# Pseudo-hydrogen charges

Cutting a fragment out of a semiconductor leaves dangling bonds, which calculations often cap with pseudo-hydrogen: a neutral hydrogen-like atom whose nuclear charge $q$, in units of the elementary charge $e$, may be fractional. Each cap also brings $q$ electrons. A zinc-blende compound has two settings, $q_A$ for caps on cations and $q_B$ for caps on anions. They can be found by requiring that the electrons of neutral clusters exactly fill the levels below the gap. Here the levels were counted in a tight-binding model with round parameters that describe no particular material. All surfaces are ideal cuts with one cap per dangling bond.

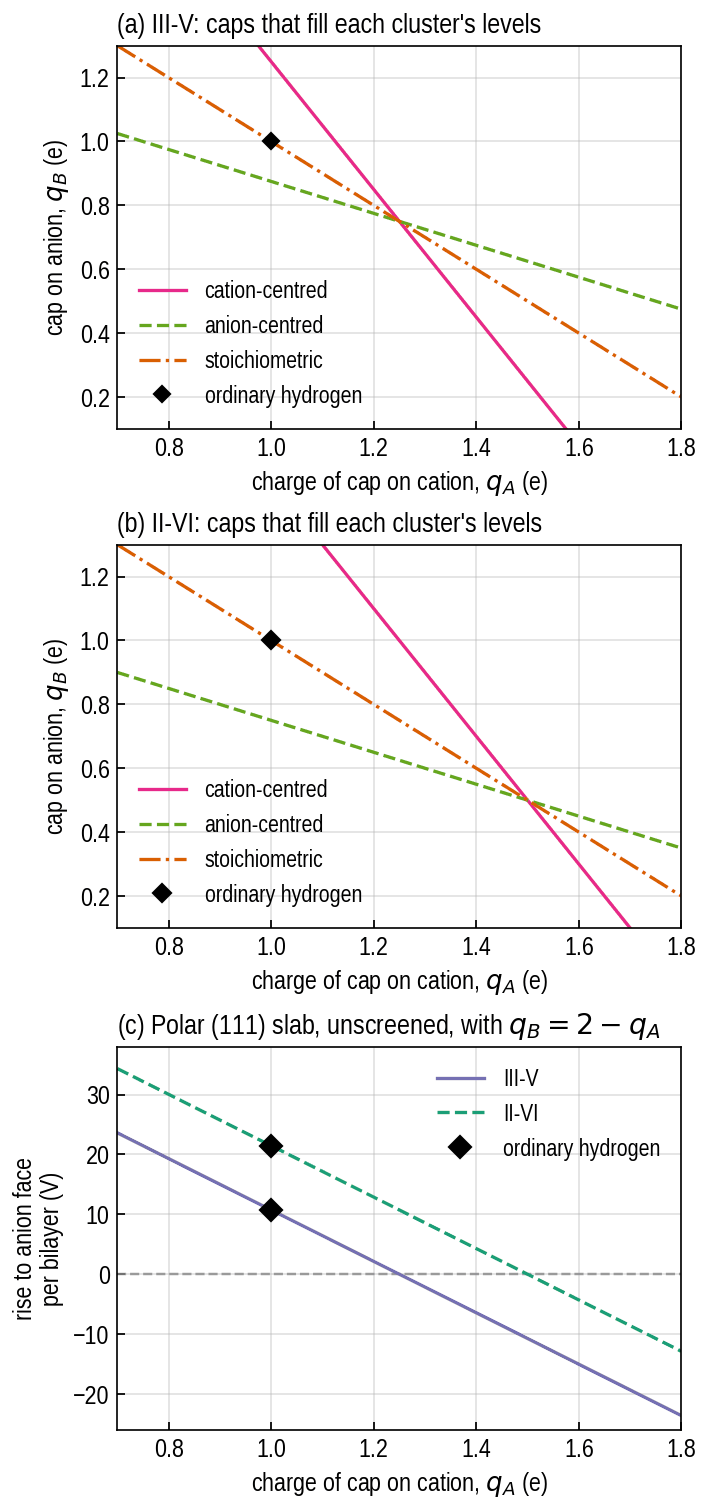

**One cluster gives one line.** The cation-centred cluster has 88 levels below the gap, with places for 176 electrons. In a III-V compound its atoms bring 137, so the caps must supply the other 39:

$$24q_A+12q_B=39.$$

The factors 24 and 12 are the numbers of caps on cations and anions. Their ratio makes the magenta line in (a) fall by two units for each unit to the right. The anion-centred cluster has the opposite ratio, hence the shallower green line.

**Two clusters fix both settings.** Every point on a line fills that cluster correctly, but only the crossing serves both. Read its horizontal coordinate in (a) and in (b), and multiply by four: the result is the number of valence electrons of the anion. The reason is that an atom divides its valence electrons equally among four bonds. A cap on a cation must therefore bring what one missing anion would have contributed to that bond.

**The choice of clusters matters.** The orange line is the same in (a) and (b). A stoichiometric cluster contains equally many cations and anions, and each pair brings eight valence electrons in both families. Its total fixes only the sum $q_A+q_B=2$ and cannot tell a III-V compound from a II-VI compound. A cluster with unequal numbers of caps on the two kinds of atom is needed to locate the point on this line.

**Distance from a line counts electrons.** Ordinary hydrogen, the black diamond, lies on the orange line but misses the other two. In (a) it sits about 0.25 below the magenta line. With 12 anion caps, the cation-centred cluster lacks

$$12\times0.25=3$$

electrons. The diamond also sits about 0.125 above the green line; with 24 anion caps, the anion-centred cluster has $24\times0.125=3$ electrons too many. The same vertical reading from the green line in (b) gives the surplus for a II-VI compound.

**A correct total can still leave a field.** Panel (c) follows the orange condition, $q_B=2-q_A$, for a stoichiometric slab with a cation face and an anion face. Moving along the horizontal axis keeps the slab neutral but transfers charge from one face to the other. The slab then acts as a charged capacitor, and its potential step grows with every added bilayer. Each line reaches zero at the $q_A$ of the crossing in the panel for its compound family. There, each face is neutral by itself. On the far side of zero the field points the other way.

The slope shows how precisely the charges must be set. The III-V line falls from about 19 V at $q_A=0.8$ to about −24 V at $q_A=1.8$, or 43 V per elementary charge. An error of only 0.01 in $q_A$, balanced by the opposite error in $q_B$, thus changes the step by about 0.4 V per bilayer, or 4 V over ten bilayers. The II-VI line is parallel because both slabs were given the same bond length, 4.6 bohr, and hence the same capacitor geometry.

These voltages are unscreened and assume rigid, filled bonds. In a real slab the electrons polarize and reduce the field. If the remaining step exceeds the gap, electrons can also move from filled states near one face to empty states near the other, and the bonds no longer stay filled.